# Does a seeded gas at 2800 K sit on the electron-density plateau?

I am modelling a potassium-seeded combustion gas for an MHD generator: 2800 K, heavy-particle pressure 1 atm, seed fraction $A$ = 0.01. Can I treat the seed as fully ionised? How does the electron density scale otherwise, and where do the regimes change?

## Answer

Take an equilibrium mixture of classical ideal gases: electrons, a seed (s) and a host (h), with single ionisation and no chemical reactions or negative ions. For heavy-particle density $n$, write $N_s=An$ and $N_h=(1-A)n$. With ionisation energies $\chi_i$ and constant statistical weights $g_i$, the Saha equation is

$$\frac{n_en_i^+}{n_i^0}=K_i=G_i\left(\frac{m_ek_BT}{2\pi\hbar^2}\right)^{3/2}e^{-\chi_i/k_BT},\qquad G_i=\frac{2g_i^+}{g_i^0}.$$

The ionised fraction is $K_i/(n_e+K_i)$, so neutrality requires

$$n_e=\frac{N_sK_s}{n_e+K_s}+\frac{N_hK_h}{n_e+K_h}.$$

The right side decreases with $n_e$, so there is one positive root.

### Dimensional analysis

Five densities form four independent ratios,

$$y=\frac{n_e}{N_s},\quad \sigma=\frac{K_s}{N_s},\quad \eta=\frac{N_hK_h}{N_s^2},\quad \epsilon=\frac{K_h}{N_s},$$

which obey

$$y=\frac{\sigma}{y+\sigma}+\frac{\eta}{y+\epsilon}.\tag{1}$$

### Limits

**Weakly ionised seed** ($\eta\ll\sigma\ll1$, $\epsilon\ll y$). Multiplying (1) by $y$ and expanding gives $y^2\simeq\sigma(1-\sigma/y)+\eta$. Iterating from $y=\sqrt\sigma$,

$$n_e\simeq\sqrt{AnK_s}\left(1-\frac{\sqrt\sigma}{2}+\frac{\eta}{2\sigma}\right).$$

**Plateau** ($\sigma\gg1$; $\eta,\epsilon\ll1$). Inserting $y=1$ on the right of (1),

$$n_e\simeq An\left(1-\frac1\sigma+\eta\right).$$

**Host takes over** ($\sigma\gg y$). With the seed term set to 1, $(y-1)(y+\epsilon)=\eta$, so

$$y=\frac{1-\epsilon}{2}+\sqrt{\frac{(1+\epsilon)^2}{4}+\eta}.$$

For $\epsilon\to0$ this reads

$$n_e=\frac{An}{2}+\sqrt{\frac{A^2n^2}{4}+(1-A)nK_h}.$$

For $\sqrt\eta\gg1+\epsilon$, expanding the root for $y$ gives the second square-root regime,

$$n_e\simeq\sqrt{(1-A)nK_h}\left(1+\frac{1-\epsilon}{2\sqrt\eta}\right).$$

**Full ionisation** ($K_s,K_h\gg n$). Each ionised fraction is approximately $1-n/K_i$, so

$$n_e\simeq n\left(1-\frac{N_s}{K_s}-\frac{N_h}{K_h}\right).$$

### Crossovers

The successive leading terms $y=\sqrt\sigma$, $1$, $\sqrt\eta$, $1/A$ meet at $\sigma=1$, $\eta=1$ and $\eta=1/A^2$. For $A\ll1$ the plateau therefore occupies

$$\sqrt{K_h/n}\ll A\ll K_s/n.$$

At fixed $n$ and $A$, its edges satisfy $K_i=D_i$, with $D_s=N_s$ and $D_h=N_s^2/N_h$. Put $u=\chi_i/k_BT$ and $K_i^*=G_i(m_e\chi_i/2\pi\hbar^2)^{3/2}$. Then $u^{3/2}e^u=K_i^*/D_i$, and with the principal branch of Lambert's function $W$,

$$k_BT_i=\frac{2\chi_i}{3\,W\!\left[\tfrac23(K_i^*/D_i)^{2/3}\right]}.$$

### Your conditions

Represent the gas by a model with assumed parameters $\chi_s$ = 4.3 eV, $\chi_h$ = 12 eV and $G_s=G_h$ = 1. The results below belong to this model.

| Quantity | Value |
|---|---|
| $n=p/k_BT$ | 2.62 × 10²⁴ m⁻³ |
| $K_s$ | 6.52 × 10¹⁸ m⁻³ |
| $K_h$ | 9.01 × 10⁴ m⁻³ |
| $\sigma$ | 2.49 × 10⁻⁴ |
| $\eta$ | 3.40 × 10⁻¹⁶ |
| $\epsilon$ | 3.44 × 10⁻¹⁸ |
| $n_e$ from (1) | 4.10 × 10²⁰ m⁻³ |

**The model gas lies in the first square-root regime.** Its seed is 1.56 % ionised, and setting $n_e=An$ overestimates $n_e$ by a factor of 64. The leading correction lowers $\sqrt{AnK_s}$ by 0.79 %. To leading order $n_e\propto\sqrt{An}$, and at fixed $n$ the slope $d\ln n_e/d\ln T=3/4+\chi_s/2k_BT$ equals 9.66.

At 2800 K the plateau's edges lie at seed fractions of 1.9 × 10⁻¹⁰ and 2.5 × 10⁻⁶. Keeping your $A$ and $n$ and heating instead puts them at $T_s$ = 4830 K and $T_h$ = 8790 K. Between these, at 6500 K, equation (1) gives $n_e/An$ = 0.961.

Heating the model gas at fixed $n$ = 2.62 × 10²⁴ m⁻³ and $A$ = 0.01 carries the root of (1) across both edges, as the plot of $y=n_e/An$ against temperature shows. Your gas lies far below the plateau, on the steep branch $y\simeq\sqrt\sigma$, which the root leaves as it approaches $T_s$ to level off near $y=1$. From there it follows the formula with the seed term set to 1, rising again around $T_h$ as the host ionises and then bending towards full ionisation at $y=1/A$.

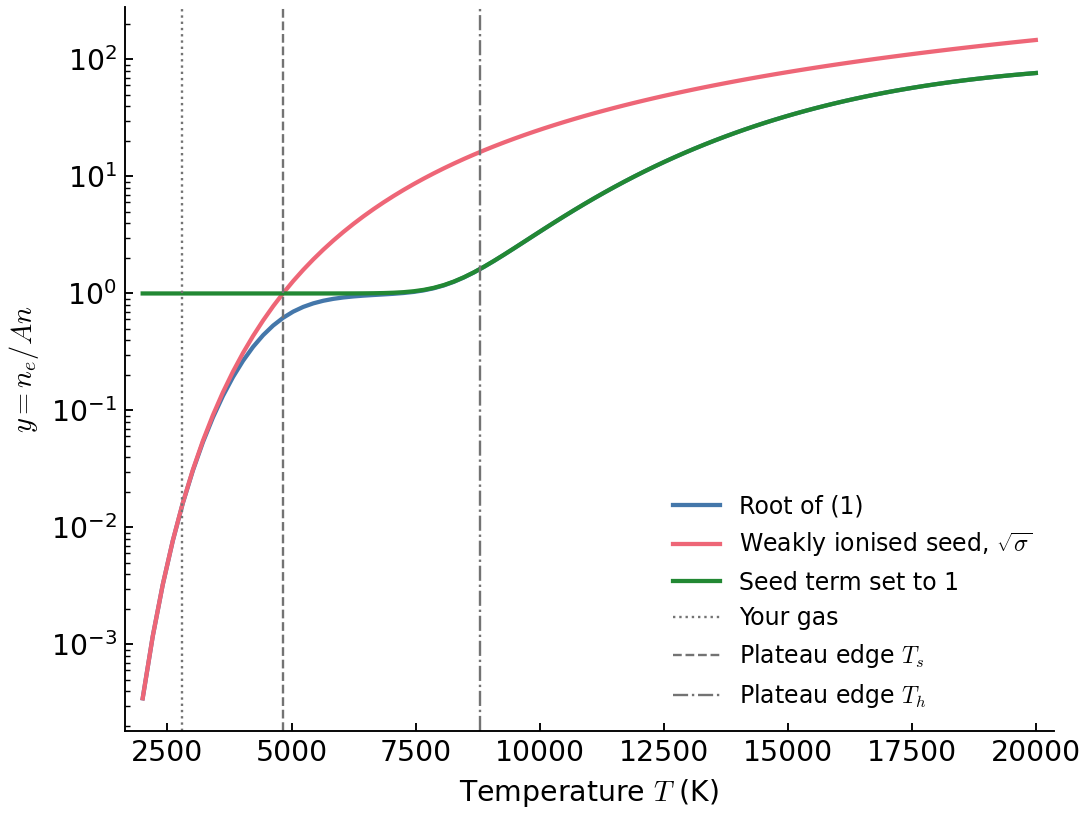

